# Series resistance in DLTS: suppression and sign reversal of the signal

Deep-level transient spectroscopy (DLTS) obtains the density and the emission rate of traps from the small change $\Delta C$ of a junction's capacitance after a filling pulse. When the junction is reached through a resistance $R$, the meter reports a different change, $\Delta C_m$. We derive the ratio of the two, locate its zero and its reversal of sign, and evaluate it for a model $\beta$-Ga$_2$O$_3$ diode. At each **Predict** stop, write down your answer before reading on.

## 1. Premises and conventions

**P1. Junction.** The diode is a planar Schottky contact of area $A$ on an n-type semiconductor with a uniform density $N_D$ of ionised shallow donors and a frequency-independent permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. We use the depletion approximation: a layer of width $W$ holds no mobile carriers, and the material behind it is neutral. The band bending $V=V_{bi}+V_R$, the sum of the built-in voltage and the reverse bias, is positive and constant during the transient. The elementary charge is $q>0$.

**P2. Traps.** Electron traps of uniform density $N_T\ll N_D$ are neutral when empty and negative when full. The filling pulse ends at $t=0$ and leaves all traps in the depleted layer full. They then emit at a rate $e_n$ without recapture, and their occupation is taken to be uniform across that layer.

**P3. Circuit.** For small signals the junction is a capacitance with no leakage. It lies in series with a resistance $R$ that is independent of frequency and constant during a transient. Sections 9 and 10 relax this premise.

**P4. Time scales.** The test voltage has an amplitude much smaller than $V$ and an angular frequency $\omega=2\pi f$. We require $e_n\ll\omega$ and $e_nRC\ll1$, and we sample at times much longer than $RC$. Accordingly we treat the trap charge as frozen during a test cycle, and the circuit as being in the sinusoidal steady state that belongs to the instantaneous capacitance.

**P5. Meter.** Voltages and currents vary as $e^{i\omega t}$. The meter measures the admittance $Y$, the ratio of current to voltage. In parallel mode it reports the conductance $G_m$ and the capacitance $C_m$ that would give this admittance if connected in parallel:

$$Y=G_m+i\omega C_m. \tag{1}$$

In describing a transient, $C$ is the final junction capacitance, with the traps empty, and $\Delta C(t)=C(t)-C$. The changes $\Delta C_m$ and $\Delta G_m$ are likewise measured from the final readings.

## 2. The transient at the junction

> **Predict.** Just after the pulse the traps hold electrons. Is the capacitance above or below its final value?

By P2 the density $n_T$ of full traps obeys $dn_T/dt=-e_nn_T$, so $n_T=N_Te^{-e_nt}$. The space-charge density in the depleted layer is $q(N_D-n_T)$. The field vanishes at the depletion edge, so Gauss's law gives its magnitude at depth $x$ as $q(N_D-n_T)(W-x)/\varepsilon$. Integrating over the layer gives

$$V=\frac{q(N_D-n_T)W^2}{2\varepsilon}. \tag{2}$$

With the trap charge frozen, a shift $dW$ of the edge changes the charge by $dQ=qA(N_D-n_T)\,dW$ and the voltage by $dV=q(N_D-n_T)W\,dW/\varepsilon$. Their ratio is the small-signal capacitance, $\varepsilon A/W$. Inserting $W$ from (2), we find

$$C(t)=C\sqrt{1-\frac{N_T}{N_D}e^{-e_nt}},\qquad C=A\sqrt{\frac{q\varepsilon N_D}{2V}}. \tag{3}$$

To first order in $N_T/N_D$ the square root gives

$$\Delta C(t)=\Delta C_0\,e^{-e_nt},\qquad \Delta C_0=-\frac{N_T}{2N_D}\,C. \tag{4}$$

The capacitance starts below its final value. The trapped electrons cancel part of the donor charge, so a wider layer is needed to support the same voltage. A trap that held holes after the pulse would add positive charge, and the same steps would give $\Delta C_0>0$. At the junction, therefore, the sign of the transient distinguishes majority-carrier emission from minority-carrier emission, and its size measures the trap density.

## 3. What the meter reads

> **Predict.** The diode is a series circuit, but the meter describes it as a parallel one. Will the reported capacitance be larger or smaller than $C$? Which dimensionless combination of $\omega$, $R$ and $C$ will set the difference?

Impedances in series add, so

$$Z=R+\frac{1}{i\omega C}=\frac{1+iy}{i\omega C},\qquad y\equiv\omega RC. \tag{5}$$

The number $y$ is the ratio of the resistance to the magnitude $1/(\omega C)$ of the junction's reactance. Invert (5), then multiply numerator and denominator by $1-iy$:

$$Y=\frac{i\omega C}{1+iy}=\frac{\omega Cy+i\omega C}{1+y^2}.$$

Comparing real and imaginary parts with (1) gives the two readings:

$$C_m=\frac{C}{1+y^2},\qquad \frac{G_m}{\omega}=\frac{Cy}{1+y^2}. \tag{6}$$

For $R>0$ the reported capacitance is smaller than $C$, and it is positive at every $y$. The meter also reports a conductance although the junction has no leakage, because the current that charges the junction dissipates power in $R$.

## 4. The response to a small change

> **Predict.** By (6), the reading is $C$ divided by $1+y^2$. Is the change in the reading then $\Delta C$ divided by $1+y^2$?

It is not, because $y$ itself contains $C$. Write the dependence in full:

$$C_m=\frac{C}{1+\omega^2R^2C^2}.$$

By P4 this relation holds at each instant of the transient, and by P3 the product $\omega R$ stays fixed. The derivative of the denominator is $2\omega^2R^2C=2y^2/C$, so the quotient rule gives

$$\frac{dC_m}{dC}=\frac{1}{1+y^2}-\frac{2y^2}{(1+y^2)^2}=\frac{1-y^2}{(1+y^2)^2}.$$

The first term is the effect of changing the numerator: a larger capacitance stores more charge for a given junction voltage. The second is the effect of changing the denominator: a larger capacitance leaves a smaller in-phase part of the test voltage across the junction. The two terms have opposite signs, and they are equal in magnitude when $2y^2=1+y^2$.

To first order in $\Delta C$, the result is

$$\boxed{\;\Delta C_m=S(y)\,\Delta C,\qquad S(y)=\frac{1-y^2}{(1+y^2)^2},\qquad y=\omega RC.\;} \tag{7}$$

The denominator of the sensitivity $S$ is positive, so $S$ has the sign of $1-y^2$. For $0<y<1$ the transient is reduced and keeps its sign. At $y=1$ it vanishes to first order. For $y>1$ it is reversed. The null lies at the test frequency

$$f_0=\frac{1}{2\pi RC}. \tag{8}$$

To see why the slope changes sign, write the first of equations (6) as

$$C_m=\frac{1}{\omega R}\,\frac{y}{1+y^2}.$$

At fixed $\omega R$, raising $C$ raises $y$ in proportion. The function $y/(1+y^2)$ rises to a maximum of $1/2$ at $y=1$ and then falls. Beyond this maximum a growing junction capacitance produces a falling reading, and for $y\gg1$ the reading approaches $1/(\omega^2R^2C)$.

## 5. The size of the suppression

> **Predict.** Can the reversed signal be as large as the undistorted one? And at small $y$, which suffers the larger fractional error, the static reading or the transient?

Differentiate $S$ with the quotient rule:

$$\frac{dS}{dy}=\frac{-2y(1+y^2)-4y(1-y^2)}{(1+y^2)^3}=\frac{2y\,(y^2-3)}{(1+y^2)^3}.$$

The sensitivity falls from $S(0)=1$ to a minimum at $y=\sqrt3$, where $S=(1-3)/(1+3)^2=-1/8$. It then rises towards zero from below, approaching $-1/y^2$. The reversed first-order signal is therefore at most one eighth of the junction's own transient.

Half of the signal is lost when $2(1-y^2)=(1+y^2)^2$, that is, when $y^4+4y^2-1=0$. The positive root is $y=(\sqrt5-2)^{1/2}$ = 0.486. At this point the static reading is still a fraction 0.809 of $C$.

For small $y$, expanding (6) and (7) gives

$$\frac{C_m}{C}=1-y^2+O(y^4),\qquad S=1-3y^2+O(y^4).$$

To leading order, the fractional error of the transient is three times that of the static capacitance.

## 6. The signal in the conductance channel

> **Predict.** At $y=1$ the traps still empty and the junction capacitance still changes. Which measured quantity records the change?

Keep both readings together by dividing the admittance by $i\omega$:

$$\frac{Y}{i\omega}=C_m-i\,\frac{G_m}{\omega}=\frac{C}{1+iy}.$$

Since $C\,dy/dC=y$, the derivative of the right side with respect to $C$ is $[(1+iy)-iy]/(1+iy)^2$. With $\theta=\arctan y$ we have $1+iy=\sqrt{1+y^2}\,e^{i\theta}$, and so

$$\Delta C_m-i\,\frac{\Delta G_m}{\omega}=\frac{\Delta C}{(1+iy)^2}=\frac{e^{-2i\theta}}{1+y^2}\,\Delta C. \tag{9}$$

The resistance reduces the magnitude of the complex signal by the factor $1/(1+y^2)$ and rotates it through the angle $-2\theta$. The real part of (9) reproduces (7). The imaginary part gives

$$\frac{\Delta G_m}{\omega}=\frac{2y}{(1+y^2)^2}\,\Delta C. \tag{10}$$

At $y=1$ the rotation is a right angle. The whole first-order signal then lies in the conductance channel, with $\Delta G_m/\omega=\Delta C/2$. For $y>1$ the rotation exceeds a right angle, and the projection on the capacitance axis changes sign. The conductance transient has the sign of $\Delta C$ for every $y>0$.

The rotation in (9) shares the first-order signal between the two channels, and the figure shows both shares, (7) and (10), against $y$ on a logarithmic axis, together with the static reading $C_m/C$ from (6). The sensitivity $S$ starts to fall sooner than the static reading, crosses zero at $y=1$ and reaches its minimum of $-1/8$ at $y=\sqrt3$. The other two curves stay positive, and both pass through $1/2$ at the null.

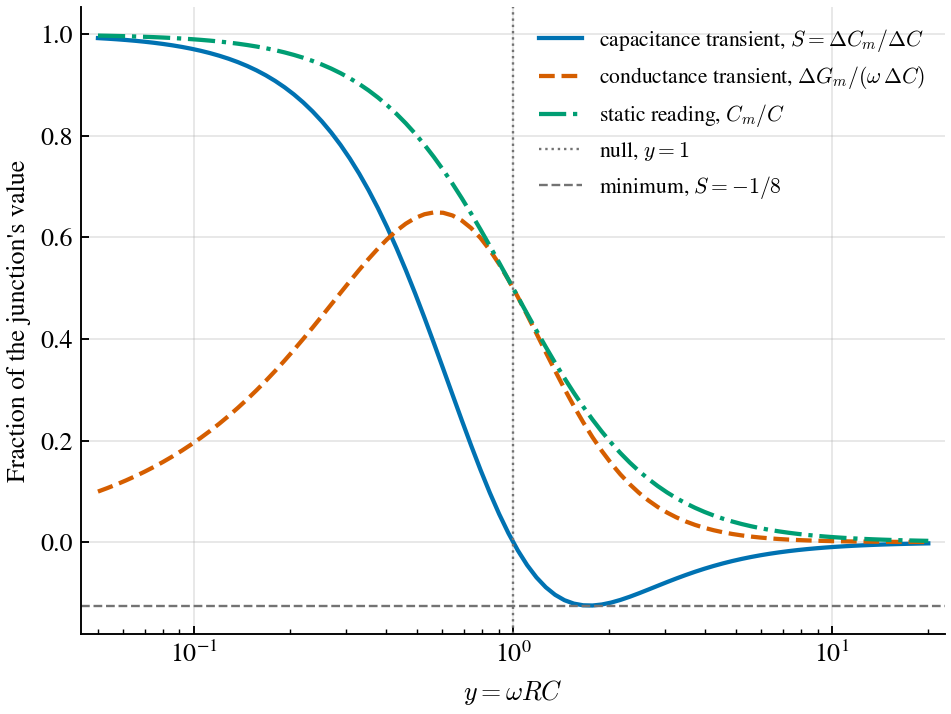

> **Predict.** If both readings are recorded, can you recover $C$ without knowing $R$ beforehand?

You can. The ratio of the two equations (6) is $y$, the first of them then gives $C$, and the real part of $1/Y$ is $R$:

$$y=\frac{G_m}{\omega C_m},\qquad C=C_m(1+y^2),\qquad R=\frac{G_m}{G_m^2+\omega^2C_m^2}. \tag{11}$$

Under P3 to P5, applying (11) at each instant restores $C(t)$ with its true size and sign. The first of these relations also tells you on which side of the null you are: the transient is reversed when $G_m>\omega C_m$.

## 7. What remains at the null

> **Predict.** Equation (7) is a first-order result. At $y=1$, does the remaining signal depend on the sign of $\Delta C$? At what rate does it decay?

Take two junction capacitances $C_a$ and $C_b$, with $y_a=\omega RC_a$ and $y_b=\omega RC_b$. Put the difference of their readings over a common denominator. Its numerator is

$$C_a(1+y_b^2)-C_b(1+y_a^2)=(C_a-C_b)-\omega^2R^2C_aC_b\,(C_a-C_b).$$

For a step of any size, therefore,

$$C_m(C_a)-C_m(C_b)=(C_a-C_b)\,\frac{1-y_ay_b}{(1+y_a^2)(1+y_b^2)}. \tag{12}$$

Now set $C_b=C$ and $C_a=C(1+\delta)$, where $\delta=\Delta C/C$. The numerator of the fraction becomes $1-y^2-y^2\delta$. Equation (12) thus reduces to (7), with a small relative error, when $|\delta|\ll1$ and $y^2|\delta|\ll|1-y^2|$.

At $y=1$ the term $-y^2\delta$ is all that remains of this numerator, and

$$\Delta C_m=-\frac{C\,\delta^2}{2\,(2+2\delta+\delta^2)}\simeq-\frac{C\,\delta^2}{4}. \tag{13}$$

The remainder is negative for either sign of $\Delta C$, since the final state sits at the maximum of $C_m$. By (4), $\delta^2$ is proportional to $e^{-2e_nt}$, so to leading order the remainder decays at twice the emission rate.

## 8. From the transient to the DLTS peak

Sample the reading at two times $t_1<t_2$ and define the DLTS signal as

$$s=C_m(t_1)-C_m(t_2).$$

With this convention an electron trap in our diode gives $s<0$ when $R=0$.

> **Predict.** Does the resistance change the height of the DLTS peak, its position, or both?

Inserting (4) into (7) gives

$$s=S(y)\,\Delta C_0\,h(e_n),\qquad h(e_n)=e^{-e_nt_1}-e^{-e_nt_2}. \tag{14}$$

The function $h$ is positive and tends to zero for very slow and for very fast emission. Setting $dh/de_n=0$ gives $t_1e^{-e_nt_1}=t_2e^{-e_nt_2}$, so its maximum lies at

$$e_n^{*}=\frac{\ln(t_2/t_1)}{t_2-t_1}. \tag{15}$$

For $t_2=2t_1$ the two exponentials at the maximum are $1/2$ and $1/4$, so that $h=1/4$.

Let a temperature scan sweep $e_n$ monotonically through $e_n^{*}$. If $R$ and $C$ stay constant during the scan, $S$ is a constant multiplier. Away from the null, where $y^2|\delta|\ll|1-y^2|$, the peak then keeps its position, while its height and possibly its sign change. If instead $y$ passes through 1 within the temperature range of the peak, where $h$ is near its maximum, $S$ changes sign there while $h$ stays positive. A single trap then produces two lobes of opposite sign.

An analysis that uses the true $C$ and $N_D$ but ignores $R$ assigns the trap the apparent density

$$N_{\rm app}=-\frac{2N_D\,s}{C\,h}=S(y)\,N_T. \tag{16}$$

For $y>1$ this is negative: the electron trap gives the sign that Section 2 assigned to hole emission. Lowering the test frequency below $f_0$ restores the true sign.

## 9. The meaning of low leakage

> **Predict.** Put a constant leakage conductance $G$ in parallel with the junction capacitance. Does the null move to larger or smaller $y$?

The junction admittance is now $Y_j=G+i\omega C$, and the meter sees $Y=Y_j/(1+RY_j)$. Since $dY/dY_j=1/(1+RY_j)^2$ and $\Delta Y_j=i\omega\,\Delta C$, we obtain to first order

$$\frac{\Delta Y}{i\omega}=\frac{\Delta C}{(1+RG+iy)^2}.$$

The real part is

$$\Delta C_m=\frac{(1+RG)^2-y^2}{\left[(1+RG)^2+y^2\right]^2}\,\Delta C. \tag{17}$$

The null moves up to $y=1+RG$. Equation (17) goes over into (7) as $RG\to0$, so low leakage here means $RG\ll1$.

## 10. The substrate as the resistor

Let the semiconductor be a slab of thickness $L$, with the Schottky contact covering one face and a resistance-free ohmic contact covering the other. The current is then one-dimensional. In the neutral part we take the traps to be full, so the electron density is $N_D-N_T$. With an electron mobility $\mu$,

$$\rho=\frac{1}{q\mu(N_D-N_T)},\qquad R=\frac{\rho\,(L-W)}{A}. \tag{18}$$

> **Predict.** Can you escape the reversal by cutting a smaller diode from the same slab?

You cannot, because $R$ is proportional to $1/A$ and $C$ to $A$. Their product gives

$$y=\omega\rho\varepsilon\,\frac{L-W}{W}\simeq\frac{\omega L}{\mu}\sqrt{\frac{\varepsilon}{2qN_DV}}, \tag{19}$$

where the last form uses (2) with empty traps, $W\ll L$ and $N_T\ll N_D$. A thick substrate, light doping, low mobility and a high test frequency all raise $y$. A larger reverse bias lowers it.

> **Predict.** In this slab $R$ changes slightly as the depletion edge moves, and the neutral part carries displacement current as well. Both effects depart from P3. Do they shift the null at first order in $W/L$?

Put $u=\omega\rho\varepsilon$. The neutral part has the complex conductivity $(1+iu)/\rho$, so the impedance of the whole slab is

$$Z=\frac{W}{i\omega\varepsilon A}+\frac{\rho\,(L-W)}{A\,(1+iu)}=\frac{W+iuL}{i\omega\varepsilon A\,(1+iu)}.$$

Define $r=W/L$ and $z=u/r$, so that $z=y/(1-r)$ by (19). Then $Y/(i\omega)=C(1+iu)/(1+iz)$. During the transient $u$ is constant and $z$ is proportional to $C$, so the differentiation that led to (9) now gives $(1+iu)/(1+iz)^2$. Its real part, with $u=rz$, is the sensitivity of the slab:

$$S_{\rm slab}=\frac{1-(1-2r)\,z^2}{(1+z^2)^2}. \tag{20}$$

For $r<1/2$ this vanishes at

$$y=\frac{1-r}{\sqrt{1-2r}}=1+\frac{r^2}{2}+O(r^3). \tag{21}$$

The shift of the null is of second order in $W/L$, and (20) goes over into (7) as $r\to0$. For a slab that satisfies P1, P2, P4 and P5, the conditions for (7) are thus $RG\ll1$, $W\ll L$, the two inequalities on $\delta$ in Section 7 and, near the null, $RG\ll|1-y^2|$ and $(W/L)^2\ll|1-y^2|$. The last two keep the shifts of the null in (17) and (21) small compared with the distance of $y$ from 1.

## 11. Numerical illustration: a β-Ga₂O₃ diode

Take a slab of thickness $L$ = 650 µm and area $A$ = 4 mm² at room temperature, under a reverse bias of 2 V. The field lies along the $a^*$ axis, for which the compiled static dielectric constant is $\varepsilon_r$ = 10.2 (listed by Gopalan, 2020).

The remaining parameters are assumed: $N_D$ = 1.0 × 10¹⁴ cm⁻³, $N_T$ = 1.0 × 10¹² cm⁻³, $\mu$ = 100 cm²/(V s) and $V_{bi}$ = 1 V, with no leakage. The results below are therefore those of this model diode.

Equations (2) and (3) give $W$ = 5.82 µm and $C$ = 62.1 pF. Equation (18) gives $\rho$ = 630 Ω cm and $R$ = 1015 Ω. The time constant is $RC$ = 63.1 ns, and by (8) the null lies at $f_0$ = 2.52 MHz.

Sample at $t_1$ = 1 ms and $t_2=2t_1$, and let the trap be at the peak of the rate window, where (15) gives $e_n$ = 693 s⁻¹. Then $e_nRC$ = 4.4 × 10⁻⁵, and at the lowest test frequency used below $e_n/\omega$ = 5.5 × 10⁻⁴. Both are much smaller than 1, as P4 requires.

By (4), the transient starts at $\Delta C_0$ = −311 fF. Without series resistance the peak signal would be $\Delta C_0/4$ = −77.6 fF.

> **Predict.** What sign will the peak have at 1 MHz and at 5 MHz? At which of the two frequencies will it be larger in magnitude?

In the table, the first-order signal comes from (14). The finite-step signal comes from (12), with $C_a=C(t_1)$ and $C_b=C(t_2)$ taken from the square root in (3).

| $f$ (MHz) | $y$ | $C_m$ (pF) | $S$ | $s$, first order (fF) | $s$, finite step (fF) |
|---|---|---|---|---|---|
| 0.2 | 0.0793 | 61.7 | 0.981 | −76.2 | −76.3 |
| 1 | 0.396 | 53.7 | 0.630 | −48.9 | −49.1 |
| 2 | 0.793 | 38.2 | 0.140 | −10.9 | −11.0 |
| 2.52 | 1 | 31.1 | 0 | 0 | −0.073 |
| 5 | 1.98 | 12.6 | −0.121 | 9.36 | 9.39 |
| 10 | 3.96 | 3.72 | −0.0527 | 4.09 | 4.11 |

In the five rows away from the null, the two calculations agree within 2 percent. At the null the finite-step signal is the second-order remainder of (13), while the conductance channel, by (10), carries a peak of −38.8 fF in $G_m/\omega$.

For this slab $r$ = 0.0089. By (21), the motion of the depletion edge and the displacement current together raise the null above $y=1$ by 4.1 × 10⁻⁵. At 5 MHz, (20) gives a sensitivity of −0.117 in place of −0.121.

At 1 MHz the peak has the sign of an electron trap, but (16) returns 63 percent of the true density. At 5 MHz the peak is smaller in magnitude and positive, so the same electron trap imitates a hole trap of density 1.2 × 10¹¹ cm⁻³. The static readings at that frequency are $C_m$ = 12.6 pF and $G_m/\omega$ = 25.0 pF. Their ratio in (11) gives $y$ = 1.98, which identifies the reversal as an effect of the series resistance and restores the junction capacitance $C$ = 62.1 pF.